\section*{Margin comments on the Hashin--Shtrikman bounds for a two-phase gate oxide}

\paragraph{The annotated statement.}
Two isotropic oxides with relative permittivities $0<\varepsilon_1<\varepsilon_2$ fill the volume fractions $f_1$ and $f_2=1-f_1$, both positive. If the mixture is isotropic, its effective relative permittivity $\varepsilon_*$ obeys $H_-\le\varepsilon_*\le H_+$ with
\begin{equation}
H_-=\varepsilon_1+\frac{f_2}{\dfrac{1}{\varepsilon_2-\varepsilon_1}+\dfrac{f_1}{3\varepsilon_1}},
\label{lower}
\end{equation}
\begin{equation}
H_+=\varepsilon_2+\frac{f_1}{\dfrac{1}{\varepsilon_1-\varepsilon_2}+\dfrac{f_2}{3\varepsilon_2}} .
\label{upper}
\end{equation}
The premises are static fields, linear response without loss or free charge, and a structure that repeats periodically with a cubic cell. The cell may hold any arrangement of the two phases. Angle brackets $\langle\cdot\rangle$ denote the average over the cell, and $\mathbf D$ is the displacement divided by the vacuum permittivity, so that $\mathbf D=\varepsilon(\mathbf x)\mathbf E$.

\paragraph{On ``effective permittivity''.}
Prescribe the mean field $\mathbf E_0$ and write
\begin{equation}
\mathbf E=\mathbf E_0-\nabla\phi ,\qquad \phi\ \hbox{periodic}.
\label{admissible}
\end{equation}
A periodic gradient has zero mean, so $\langle\mathbf E\rangle=\mathbf E_0$. Fields of this form, with finite $\langle E^2\rangle$, are called admissible. The true field is the admissible one whose displacement has no sources:
\begin{equation}
\langle\mathbf D\cdot\nabla\psi\rangle=0\quad\hbox{for every periodic }\psi\hbox{ with finite }\langle|\nabla\psi|^2\rangle .
\label{weak}
\end{equation}
Integration by parts shows that this contains both $\nabla\cdot\mathbf D=0$ inside each phase and the continuity of the normal component of $\mathbf D$ at the interfaces. Because $\varepsilon$ lies between two positive constants, the Lax--Milgram theorem supplies one and only one such field. It depends linearly on $\mathbf E_0$, which defines the effective tensor by $\langle\mathbf D\rangle=\boldsymbol\varepsilon_*\mathbf E_0$. ``Isotropic mixture'' means that this tensor is a number $\varepsilon_*$ times the unit tensor. Nothing further is asked of the shapes.

\paragraph{On ``the energy is a minimum''.}
Let $\mathbf E$ be the true field and $\mathbf E-\nabla\psi$ another admissible field with the same mean. Then
\begin{equation}
\langle\varepsilon|\mathbf E-\nabla\psi|^2\rangle
=\langle\varepsilon E^2\rangle-2\langle\mathbf D\cdot\nabla\psi\rangle+\langle\varepsilon|\nabla\psi|^2\rangle .
\end{equation}
The middle term vanishes by (\ref{weak}) and the last is not negative. Condition (\ref{weak}) with $\psi=\phi$ also gives $\langle\mathbf D\cdot\mathbf E\rangle=\langle\mathbf D\rangle\cdot\mathbf E_0$. Together,
\begin{equation}
\mathbf E_0\cdot\boldsymbol\varepsilon_*\mathbf E_0=\min_{\mathbf E}\,\langle\varepsilon E^2\rangle ,
\label{energy}
\end{equation}
where the minimum runs over the admissible fields.

\paragraph{On ``introduce a polarization''.}
The difficulty in (\ref{energy}) is the product of a varying $\varepsilon$ with $E^2$. A comparison medium of constant permittivity $\varepsilon_0'$ removes it. Wherever $\varepsilon\ne\varepsilon_0'$, any vector $\mathbf P$ satisfies
\begin{equation}
(\varepsilon-\varepsilon_0')E^2-2\mathbf P\cdot\mathbf E+\frac{P^2}{\varepsilon-\varepsilon_0'}
=(\varepsilon-\varepsilon_0')\left|\mathbf E-\frac{\mathbf P}{\varepsilon-\varepsilon_0'}\right|^2 .
\label{square}
\end{equation}
The sign of the right side is the sign of $\varepsilon-\varepsilon_0'$. This one sign decides whether a lower or an upper bound results.

For the lower bound take $\varepsilon_0'=\varepsilon_1$. In phase 1 the difference $\varepsilon-\varepsilon_0'$ is zero, and there $\mathbf P$ is set to zero, so no division by zero occurs. In phase 2 let $\mathbf P$ be a constant vector $\mathbf p$. With $\chi(\mathbf x)$ equal to 1 in phase 2 and 0 in phase 1, $\mathbf P=\mathbf p\,\chi$, and the average of (\ref{square}) gives for every admissible field
\begin{equation}
\langle\varepsilon E^2\rangle\ \ge\ \varepsilon_1\langle E^2\rangle+2\langle\mathbf P\cdot\mathbf E\rangle-\frac{f_2\,p^2}{\varepsilon_2-\varepsilon_1}.
\label{linear}
\end{equation}
An inequality that holds for every admissible field also holds between the two minima. The left minimum is (\ref{energy}). The right one belongs to a uniform medium and can be found in closed form.

\paragraph{On ``minimize over the field''.}
Split $\mathbf E=\mathbf E_0+\mathbf E'$ with $\langle\mathbf E'\rangle=0$. The part of the right side of (\ref{linear}) that contains $\mathbf E'$ is $\varepsilon_1\langle E'^2\rangle+2\langle\mathbf P\cdot\mathbf E'\rangle$. Define Fourier coefficients by $g_{\mathbf k}=\langle g\,e^{-i\mathbf k\cdot\mathbf x}\rangle$, where $\mathbf k$ runs over the reciprocal lattice of the cell. A gradient has coefficients along $\mathbf k$, so $\mathbf E'_{\mathbf k}=\hat{\mathbf k}\,a_{\mathbf k}$ with $\hat{\mathbf k}=\mathbf k/k$. Parseval's theorem turns the expression into a sum over $\mathbf k\ne0$ of
\begin{equation}
\varepsilon_1|a_{\mathbf k}|^2+2\,\mathrm{Re}\,(a_{\mathbf k}^{*}\,\hat{\mathbf k}\cdot\mathbf P_{\mathbf k})
=\varepsilon_1\left|a_{\mathbf k}+\frac{\hat{\mathbf k}\cdot\mathbf P_{\mathbf k}}{\varepsilon_1}\right|^2-\frac{|\hat{\mathbf k}\cdot\mathbf P_{\mathbf k}|^2}{\varepsilon_1}.
\end{equation}
The minimum lies at $a_{\mathbf k}=-\hat{\mathbf k}\cdot\mathbf P_{\mathbf k}/\varepsilon_1$. The resulting $\mathbf E'_{\mathbf k}=-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf P_{\mathbf k})/\varepsilon_1$ satisfies $\mathbf E'_{-\mathbf k}=\mathbf E'^{*}_{\mathbf k}$, so the minimizing field is real and admissible. Since $\mathbf P_{\mathbf k}=\mathbf p\,\chi_{\mathbf k}$ and $\langle\mathbf P\rangle=f_2\mathbf p$,
\begin{equation}
\mathbf E_0\cdot\boldsymbol\varepsilon_*\mathbf E_0\ \ge\ \varepsilon_1E_0^2+2f_2\,\mathbf p\cdot\mathbf E_0-\frac{f_2p^2}{\varepsilon_2-\varepsilon_1}-\frac{1}{\varepsilon_1}\sum_{\mathbf k\ne0}(\hat{\mathbf k}\cdot\mathbf p)^2|\chi_{\mathbf k}|^2 .
\label{directional}
\end{equation}

\paragraph{On ``by isotropy the sum equals one third''.}
The sum in (\ref{directional}) seems to require isotropic pair correlations. An average over three directions avoids this extra premise. Let $\mathbf n_1,\mathbf n_2,\mathbf n_3$ be orthogonal unit vectors. Apply (\ref{directional}) three times, with $\mathbf E_0=E_0\mathbf n_i$ and $\mathbf p=p\,\mathbf n_i$, using the same numbers $E_0$ and $p$ each time. In the mean of the three inequalities the directions enter through
\begin{equation}
\frac13\sum_{i=1}^{3}(\hat{\mathbf k}\cdot\mathbf n_i)^2=\frac13 ,
\end{equation}
which holds for each $\mathbf k$ separately. The remaining sum follows from Parseval's theorem and $\chi^2=\chi$:
\begin{equation}
\sum_{\mathbf k\ne0}|\chi_{\mathbf k}|^2=\langle\chi^2\rangle-\langle\chi\rangle^2=f_2-f_2^2=f_1f_2 .
\label{parseval}
\end{equation}
Shapes, sizes and positions have dropped out. With $\bar\varepsilon=\frac13\sum_i\mathbf n_i\cdot\boldsymbol\varepsilon_*\mathbf n_i$ the mean inequality reads
\begin{equation}
\bar\varepsilon E_0^2\ \ge\ \varepsilon_1E_0^2+2f_2pE_0-f_2p^2\left(\frac{1}{\varepsilon_2-\varepsilon_1}+\frac{f_1}{3\varepsilon_1}\right).
\label{quadlow}
\end{equation}
For an isotropic mixture $\bar\varepsilon=\varepsilon_*$.

\paragraph{On ``choose the best polarization''.}
Inequality (\ref{quadlow}) holds for every $p$, so the largest right side may be used. Call the bracket $A_1$. It is positive, hence the parabola has a maximum, at $p=E_0/A_1$. Its height there is
\begin{equation}
\varepsilon_1E_0^2+\frac{2f_2E_0^2}{A_1}-\frac{f_2E_0^2}{A_1}=\left(\varepsilon_1+\frac{f_2}{A_1}\right)E_0^2 .
\end{equation}
Division by $E_0^2$ gives $\varepsilon_*\ge H_-$ with (\ref{lower}).

\paragraph{On ``the upper bound follows similarly''.}
Take $\varepsilon_0'=\varepsilon_2$, and let $\mathbf P$ equal $\mathbf p$ in phase 1 and zero in phase 2. Now $\varepsilon-\varepsilon_0'$ is negative in phase 1, and (\ref{square}) reverses the inequality:
\begin{equation}
\langle\varepsilon E^2\rangle\ \le\ \varepsilon_2\langle E^2\rangle+2\langle\mathbf P\cdot\mathbf E\rangle-\frac{f_1p^2}{\varepsilon_1-\varepsilon_2}.
\end{equation}
Both sides are again minimized over $\mathbf E$. This is legitimate because the left minimum does not exceed the left side at the field that minimizes the right side. The right minimum exists because $\varepsilon_2>0$, and the Fourier calculation is unchanged apart from the replacement of $\varepsilon_1$ by $\varepsilon_2$. The indicator of phase 1 is $1-\chi$, whose coefficients for $\mathbf k\ne0$ are $-\chi_{\mathbf k}$, so (\ref{parseval}) still applies. The average over three directions gives
\begin{equation}
\bar\varepsilon E_0^2\ \le\ \varepsilon_2E_0^2+2f_1pE_0-f_1p^2A_2,\qquad
A_2=\frac{1}{\varepsilon_1-\varepsilon_2}+\frac{f_2}{3\varepsilon_2}.
\label{quadup}
\end{equation}
This time the smallest right side is wanted, and the parabola must open upward, which requires $A_2<0$. It does, since
\begin{equation}
\frac{1}{\varepsilon_2-\varepsilon_1}>\frac{1}{\varepsilon_2}>\frac{f_2}{3\varepsilon_2}.
\end{equation}
The minimum at $p=E_0/A_2$ has the height $(\varepsilon_2+f_1/A_2)E_0^2$, so $\varepsilon_*\le H_+$ with (\ref{upper}). The polarization $\mathbf p$ is opposite to $\mathbf E_0$, because phase 1 polarizes less than the comparison medium.

\paragraph{On the number 3.}
A stack of layers shows what the 3 does. If the field is normal to the layers, every $\mathbf k$ with $\chi_{\mathbf k}\ne0$ is parallel to it, and the factor $\frac13$ is replaced by 1. The lower bound for this direction becomes
\begin{equation}
\varepsilon_1+\frac{f_2}{\dfrac{1}{\varepsilon_2-\varepsilon_1}+\dfrac{f_1}{\varepsilon_1}}
=\left(\frac{f_1}{\varepsilon_1}+\frac{f_2}{\varepsilon_2}\right)^{-1}\equiv\varepsilon_{\rm s}.
\label{series}
\end{equation}
This is the permittivity of capacitors in series, which also follows directly from a uniform $\mathbf D$ and $\mathbf E=\mathbf D/\varepsilon$. If the field lies in the layers, the factor is 0 and the bound becomes the parallel value $\varepsilon_{\rm p}=f_1\varepsilon_1+f_2\varepsilon_2$. The mean factor over three orthogonal directions is $\frac13$ for every structure, between these two cases.

\paragraph{On the distance between the bounds.}
Put $\Delta=\varepsilon_2-\varepsilon_1$. Clearing the inner fractions in (\ref{lower}) and (\ref{upper}) gives
\begin{equation}
H_-=\varepsilon_{\rm p}-\frac{f_1f_2\Delta^2}{3\varepsilon_1+f_1\Delta},\qquad
H_+=\varepsilon_{\rm p}-\frac{f_1f_2\Delta^2}{3\varepsilon_2-f_2\Delta}.
\label{common}
\end{equation}
The second denominator exceeds the first by $3\Delta-f_2\Delta-f_1\Delta=2\Delta$. Therefore
\begin{equation}
H_+-H_-=\frac{2f_1f_2\Delta^3}{(3\varepsilon_1+f_1\Delta)(3\varepsilon_2-f_2\Delta)}>0 .
\label{width}
\end{equation}
For small $\Delta$ this tends to $2f_1f_2\Delta^3/(9\varepsilon_1^2)$: through second order in the contrast, the fractions alone determine the permittivity of an isotropic mixture. Equations (\ref{lower}), (\ref{series}) and (\ref{common}) also yield the order $\varepsilon_{\rm s}<H_-<H_+<\varepsilon_{\rm p}$.

\paragraph{On ``the bounds are attained by coated spheres''.}
Consider a core of phase 2 with radius $a$ in a shell of phase 1 with outer radius $b$, and put $g=(a/b)^3$. Outside, let the field be uniform, $\mathbf E_0$, in a medium of permittivity $H$. With the polar axis along $\mathbf E_0$, the potentials are $-Ar\cos\theta$ in the core, $-(Br+C/r^2)\cos\theta$ in the shell and $-E_0r\cos\theta$ outside. Continuity of the potential and of the normal displacement requires
\begin{equation}
A=B+\frac{C}{a^3},\qquad \varepsilon_2A=\varepsilon_1\left(B-\frac{2C}{a^3}\right),
\end{equation}
\begin{equation}
E_0=B+\frac{C}{b^3},\qquad HE_0=\varepsilon_1\left(B-\frac{2C}{b^3}\right).
\end{equation}
The first pair gives $C/a^3=-\beta B$ with $\beta=(\varepsilon_2-\varepsilon_1)/(\varepsilon_2+2\varepsilon_1)$, hence $C/b^3=-g\beta B$. The second pair then gives
\begin{equation}
H=\varepsilon_1\frac{1+2g\beta}{1-g\beta}=\varepsilon_1+\frac{3\varepsilon_1g\beta}{1-g\beta}.
\label{neutral}
\end{equation}
Insertion of $\beta$ turns this into (\ref{lower}) with $f_2$ replaced by $g$; call it $H_-(g)$. In a medium of this permittivity the coated sphere leaves the outer field undisturbed, whatever its size. On its surface the potential is $-\mathbf E_0\cdot\mathbf x$ and the normal displacement is $H\mathbf E_0\cdot\mathbf n$, so by the divergence theorem it stores $\int\varepsilon E^2\,dV=HE_0^2$ times its volume.

Now divide the cubic cell by its mirror planes into 48 congruent tetrahedra. By Vitali's covering theorem, finitely many disjoint balls fill one of them up to as small a remainder as wanted. Reflections copy them into the others. The structure then has full cubic symmetry, so its effective tensor is a number times the unit tensor. Let $\delta$ be the unfilled fraction. Make every ball a coated sphere with $g=f_2/(1-\delta)$ and fill the remainder with phase 1, so that the total fraction of phase 2 is exactly $f_2$. As a trial field in (\ref{energy}), take the field that would exist if the remainder had permittivity $H_-(g)$. This gives
\begin{equation}
H_-(f_2)\le\varepsilon_*\le H_-(g)-\delta\,[H_-(g)-\varepsilon_1]\le H_-(g).
\end{equation}
As $\delta\to0$, $g\to f_2$ and $\varepsilon_*\to H_-(f_2)$. No larger lower bound can be built from the permittivities and fractions alone.

For the upper bound exchange the phases: cores of phase 1, shells and remainder of phase 2, $g=f_1/(1-\delta)$, and $H_+(g)$ for (\ref{upper}) with $f_1$ replaced by $g$ and $f_2$ by $1-g$. A trial displacement is needed here. If $\tilde{\mathbf D}$ satisfies (\ref{weak}), then $\langle\tilde{\mathbf D}\cdot\mathbf E\rangle=\langle\tilde{\mathbf D}\rangle\cdot\mathbf E_0$ for the true field $\mathbf E$, and the Cauchy--Schwarz inequality gives
\begin{equation}
\varepsilon_*E_0^2=\langle\varepsilon E^2\rangle\ \ge\ \frac{(\langle\tilde{\mathbf D}\rangle\cdot\mathbf E_0)^2}{\langle\tilde D^2/\varepsilon\rangle}.
\end{equation}
Take for $\tilde{\mathbf D}$ the displacement that would exist if the remainder had permittivity $H_+(g)$. Its mean is $H_+(g)\mathbf E_0$. Since $H_+(g)<\varepsilon_2$, filling the remainder with phase 2 lowers $\langle\tilde D^2/\varepsilon\rangle$ below $H_+(g)E_0^2$ or leaves it equal when $\delta=0$. Hence $H_+(g)\le\varepsilon_*\le H_+(f_1)$, and the limit $\delta\to0$ attains the upper bound.

\paragraph{On using the result: TiO$_2$ inclusions in Al$_2$O$_3$.}
The compiled static dielectric constants along the $c$ axis are 11.614 for corundum Al$_2$O$_3$ (Stokey 2021) and 170 for rutile TiO$_2$ (Crystal data cards). The derivation needs isotropic phases. The model therefore assumes that each phase has its $c$-axis value in all directions, and the results below belong to this model. Let the TiO$_2$ fraction be $f_2=0.2$. Then
\begin{equation}
H_-=11.614+\frac{0.2}{\dfrac{1}{170-11.614}+\dfrac{0.8}{3\times 11.614}}=18.45,
\end{equation}
\begin{equation}
H_+=170+\frac{0.8}{\dfrac{1}{11.614-170}+\dfrac{0.2}{3\times 170}}=34.90.
\end{equation}
The interval has the width 16.45. It lies inside the interval from the series value 14.27 to the parallel value 43.29. The lower end is reached, in the limit of complete filling, by TiO$_2$ spheres with Al$_2$O$_3$ shells whose core radius is 0.585 of the outer radius. The upper end is reached by the reversed structure, Al$_2$O$_3$ spheres with TiO$_2$ shells. At this fixed composition, the choice of which oxide forms the shells thus changes the model permittivity by a factor of 1.89.

The bounds $H_-$ and $H_+$ run between the series and parallel values at every intermediate composition, and all four curves meet at the pure oxides. They are plotted against the TiO$_2$ fraction $f_2$, with the permittivities of the phases fixed at 11.614 and 170; the vertical line marks the example, $f_2=0.2$.

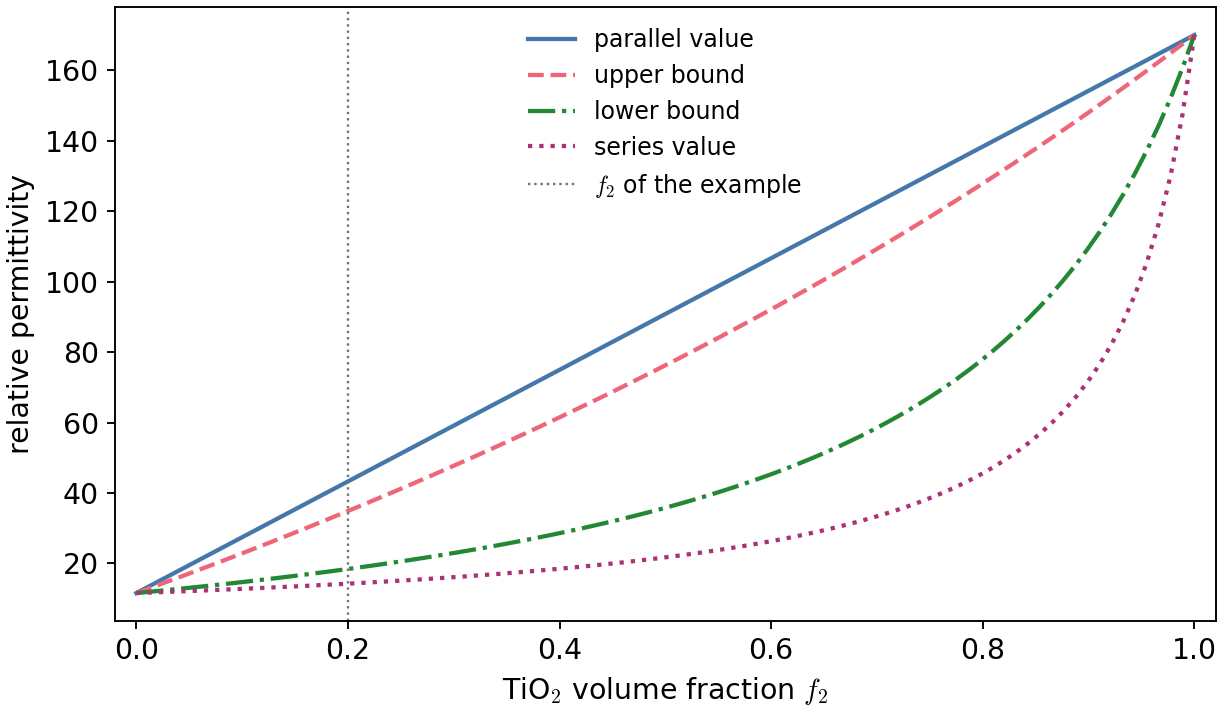

